\section*{Margin comments on the Pr\"ufer angle: when the leading coefficient depends on the eigenvalue}

\paragraph{On ``let $p$, $q$ and $w$ be given''.}
The problem is
\begin{equation}
(p\,y')'+(\lambda w-q)\,y=0,\qquad y(0)=y(b)=0,
\end{equation}
with piecewise continuous coefficients, $p,w>0$, and with $y$ and $v=p\,y'$ continuous. Set $y=r\sin\theta$, $v=r\cos\theta$, $\theta(0)=0$. The oscillation theorem says that $\theta(b,\lambda_n)=(n+1)\pi$ for $n=0,1,2,\dots$, and that $y_n$ has $n$ interior zeros.

The word ``given'' hides an assumption: $p$ does not depend on $\lambda$. For subbands in an InGaAs/InAlAs stack, let $y$ be the envelope function, $\lambda$ the energy, $w=1$, $q$ the conduction-band edge and $p=\hbar^2/2m$. The assumption then reads: the mass does not depend on energy. Drop it and write $P(x,\lambda)=1/p>0$, smooth in $\lambda$.

\paragraph{On ``$\theta$ increases with $\lambda$''.}
With $Q=\lambda w-q$, the equations $y'=Pv$ and $v'=-Qy$ give
\begin{equation}
\theta'=\frac{vy'-yv'}{r^2}=P\cos^2\theta+Q\sin^2\theta,\qquad (r^2)'=(P-Q)\,r^2\sin2\theta .
\end{equation}
Differentiate the first equation with respect to $\lambda$ and multiply by $r^2$. The terms in $\partial_\lambda\theta$ combine into a total derivative, and $\partial_\lambda\theta(0)=0$, so
\begin{equation}
r(b)^2\,\partial_\lambda\theta(b)=\int_0^b\left(w\,y^2+\frac{\partial P}{\partial\lambda}\,v^2\right)dx .
\end{equation}
Here the assumption enters: it removes the second term. Without it, $\partial P/\partial\lambda\ge0$ is sufficient for strict increase.

\paragraph{On ``hence $n$ zeros''.}
This step needs $P>0$, not a fixed $P$. Where $\theta$ is a multiple of $\pi$, $\theta'=P>0$, so each multiple is crossed once, upwards. An end value $(n+1)\pi$ leaves $n$ interior zeros.

If $q\ge0$, then at $\lambda=0$ a solution starting with $y=0$, $v>0$ keeps $v>0$, so $\theta(b,0)<\pi/2$. Positive levels are therefore numbered from $n=0$ without gaps.

\paragraph{The missing first correction.}
Let $P=P_0+\varepsilon P_1$. Differentiation with respect to $\varepsilon$ at fixed $\lambda$ gives, by the same steps, $r(b)^2\partial_\varepsilon\theta(b)=\int_0^b P_1v^2\,dx$. The end angle of level $n$ stays at $(n+1)\pi$. If $P_0$ is independent of $\lambda$, then
\begin{equation}
\left.\frac{d\lambda_n}{d\varepsilon}\right|_{\varepsilon=0}=-\frac{\int_0^b P_1(x,\lambda_n)\,v_n^2\,dx}{\int_0^b w\,y_n^2\,dx}.
\end{equation}
Take $P=P_0\,[1+\varepsilon(\lambda-q)/G]$ with $P_0=2m/\hbar^2$ and a layer energy $G>0$. The first correction at $\varepsilon=1$ is
\begin{equation}
\delta\lambda_n=-\frac{\int_0^b \frac{\lambda_n-q}{G}\,\frac{(y_n')^2}{P_0}\,dx}{\int_0^b y_n^2\,dx}.
\end{equation}
Wells lower the level; barriers with $q>\lambda_n$ raise it.

\paragraph{Its size in a three-well stack.}
All parameters here are assumed. Three identical cells stand between hard walls. Each cell has a well of width $\ell=$ 8 nm between two half-barriers of width $a=$ 2 nm. The band edge is $0$ in the wells and $V=$ 0.5 eV in the barriers. The masses $m$ are 0.04 $m_e$ and 0.08 $m_e$, and $G$ is 0.8 eV and 1.5 eV, in well and barrier respectively. Since $V$ is below the barrier's $G$, $P>0$ for $0\le\lambda\le V$ and $0\le\varepsilon\le1$.

Choose the level that is odd about each cell's centre and vanishes at the cell ends. Three centres and two inner cell borders make five zeros, so $n=5$. With $k=\sqrt{P_{\rm w}\lambda}$, $\kappa=\sqrt{P_{\rm b}(V-\lambda)}$ and $\pi/2<k\ell/2<\pi$, matching $v/y$ gives
\begin{equation}
\frac{k}{P_{\rm w}}\cot\frac{k\ell}{2}+\frac{\kappa}{P_{\rm b}}\coth\kappa a=0 .
\end{equation}
Constant masses give $\lambda_5=$ 284 meV. The first correction lowers this by 48.1 meV. Solving the matching condition at $\varepsilon=1$ gives 253 meV, a drop of 31.6 meV; the higher orders thus cancel part of the first.

This partial cancellation is shown by plotting $\lambda_5$ against $\varepsilon$, from the matching condition and from the first correction alone, with $\ell=$ 8 nm, $a=$ 2 nm, $V=$ 0.5 eV and the masses $m$ and energies $G$ held at the values above. The two curves leave $\varepsilon=0$ with the same slope; the full solution then bends away above the straight line, and at $\varepsilon=1$ it lies 16.5 meV higher.

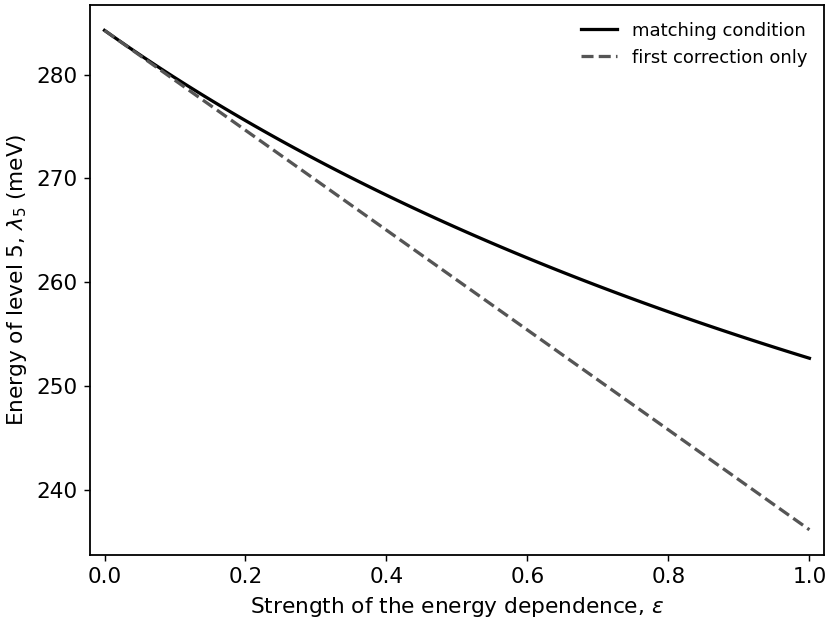

\paragraph{On ``label the levels by energy''.}
Stay with constant masses and replace $\coth$ by $\tanh$. The root, $\lambda_*=$ 264 meV, belongs to a solution with $v=0$ at the cell ends and three zeros, so its angle runs from $\pi/2$ to $7\pi/2$. The solution starting at $\theta=0$ obeys the same first-order equation and stays below it. Hence $\theta(b,\lambda_*)<4\pi$, and $\lambda_*<\lambda_3$.

The corrected level 5 lies below $\lambda_*$, hence below the constant-mass levels 3, 4 and 5. In this model, matching it to the nearest constant-mass energy would not return the label 5. Counting zeros does.